# Fermi-level pinning of p-type doping: hydrogen in gallium oxide

**Conventions.** $E_F$ is measured upward from the valence edge. A donor of charge $+qe$ ($q$ a positive number) has formation energy $E_0+qE_F$, with $E_0<0$. $E_0$ contains the chemical potentials of the growth reservoir. Hydrogen is not a native defect, but the argument needs only exchange with a reservoir; for hydrogen, $q=1$.

**The model.** An acceptor-doped gallium oxide film grows at $T_g=$ 1000 K and is cooled rapidly to $T_c=$ 300 K. Assumed parameters are:

- hydrogen: $E_0=$ −1.5 eV, site density $N_s=$ 10²² cm⁻³
- acceptors: density $N_A=$ 10¹⁸ cm⁻³, level $E_A=$ 1.0 eV, degeneracy factor $g=$ 4
- bands: gap $E_g=$ 5.0 eV, density-of-states masses 3 (holes) and 0.3 (electrons) in units of the free-electron mass

Energies and masses are independent of temperature, carriers are nondegenerate, hydrogen occurs only as isolated H⁺, and acceptors are neutral or singly negative.

## A wrong attempt

**This attempt is wrong.** "Hydrogen forms spontaneously when $E_0+E_F<0$. At $T_c$ its density is

$$N_H=\frac{N_s}{1+e^{(E_0+E_F)/kT_c}},$$

so $E_F$ cannot lie below $-E_0$. The cooled film therefore obeys

$$p\le N_v(T_c)\,e^{E_0/kT_c},$$

which is 8.25 × 10⁻⁶ cm⁻³."

## The symptom

**Count the charge.** Put $E_F=-E_0$ at $T_c$ and keep the hydrogen that the film contained at the end of growth. The net charge density is −1.19 × 10¹² $e$ cm⁻³, not zero. Raising $E_F$ ionises more acceptors, removes holes and adds electrons, so the charge becomes more negative still. The supposedly allowed range contains no neutral state.

## The faulty line

**It is the formula for $N_H$ at $T_c$.** It lets hydrogen enter and leave the film during and after cooling. Rapid cooling stops that exchange: $N_H$ is now a fixed number, and $E_0+E_F<0$ no longer creates donors.

## The mended derivation

**Why does a negative formation energy set a limit during growth?** Let each independent site be empty or hold one donor. Its two statistical weights are $1$ and $e^{-(E_0+qE_F)/kT_g}$, so

$$N_D=\frac{N_s}{1+e^{(E_0+qE_F)/kT_g}}.$$

At or below $E_F=-E_0/q$, at least half the sites are filled. Neutrality demands

$$qN_D+p=N_A^-+n .$$

This cannot hold there if $N_A+n<qN_s/2$, with $n$ evaluated at $E_F=-E_0/q$; lower $E_F$ makes $n$ smaller. Under that premise, which the model satisfies,

$$E_F>-\frac{E_0}{q},\qquad p<N_v(T_g)\,e^{E_0/(qkT_g)} .$$

Here $N_v(T)=2\,(m_vkT/2\pi\hbar^2)^{3/2}$. The bound at $T_g$ is 2.19 × 10¹³ cm⁻³; solving neutrality gives 2.19 × 10⁹ cm⁻³.

**Where does $E_F$ sit during growth?** For hydrogen, $N_H$ differs from $N_A$ by a fraction 1.2 × 10⁻⁶. Setting $N_H\simeq N_A$ in the site formula gives

$$E_F(T_g)\simeq -E_0+kT_g\ln\!\left(\frac{N_s}{N_A}-1\right),$$

or 2.294 eV.

**What survives cooling?** Write $N_A^0=N_A-N_A^-$ for the neutral acceptors. Neutrality becomes

$$N_A-N_H=N_A^0+p-n .$$

The left side is frozen, so the right side has the same value at $T_g$ and $T_c$. Electrons, holes and acceptor charges readjust; the hydrogen density does not.

**How far does $E_F$ move?** In the model, neither carrier density exceeds a fraction 0.0018 of $N_A^0$ at either temperature. Dropping $p$ and $n$ leaves $N_A^0$ unchanged. Since

$$\frac{N_A^0}{N_A^-}=g\,e^{(E_A-E_F)/kT},$$

the ratio $(E_F-E_A)/T$ is unchanged too:

$$E_F(T_c)\simeq E_A+\frac{T_c}{T_g}\left[E_F(T_g)-E_A\right].$$

The full neutrality equation gives 1.388 eV, below the supposed floor of 1.50 eV.

The Fermi level $E_F(T_c)$ is plotted against the temperature after cooling, for growth at $T_g=$ 1000 K and $N_A=$ 10¹⁸ cm⁻³, once from the full neutrality equation with frozen hydrogen and once from the site formula with $N_H\simeq N_A$, as if exchange continued. The two curves meet at $T_g$, but only the frozen one crosses the supposed floor, near 386 K; with continued exchange $E_F$ stays above it.

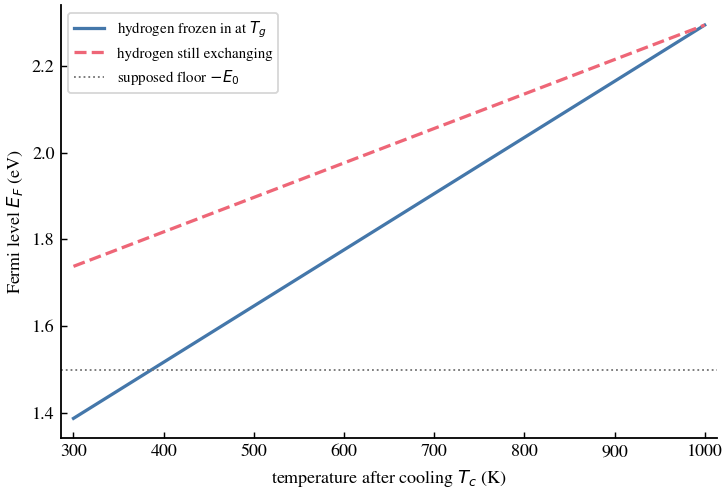

**What changes for implanted hydrogen?** If $N_H$ is set by the implanted dose and stays fixed, that density goes directly into $N_A-N_H=N_A^0+p-n$. $E_0$ does not enter.

## The size of the error

**Compare at the same temperature.** The cooled film has $p=$ 6.27 × 10⁻⁴ cm⁻³, which exceeds the false ceiling by a factor of 76.0. The false floor lies 0.112 eV above the actual Fermi level, and

$$\frac{p}{p_{\text{false}}}=\exp\!\left[\frac{-E_0-E_F(T_c)}{kT_c}\right].$$

The corrected hole density is still below one per cubic centimetre. The mistake is therefore large as a ratio, but mending it does not turn this model film into a useful hole conductor.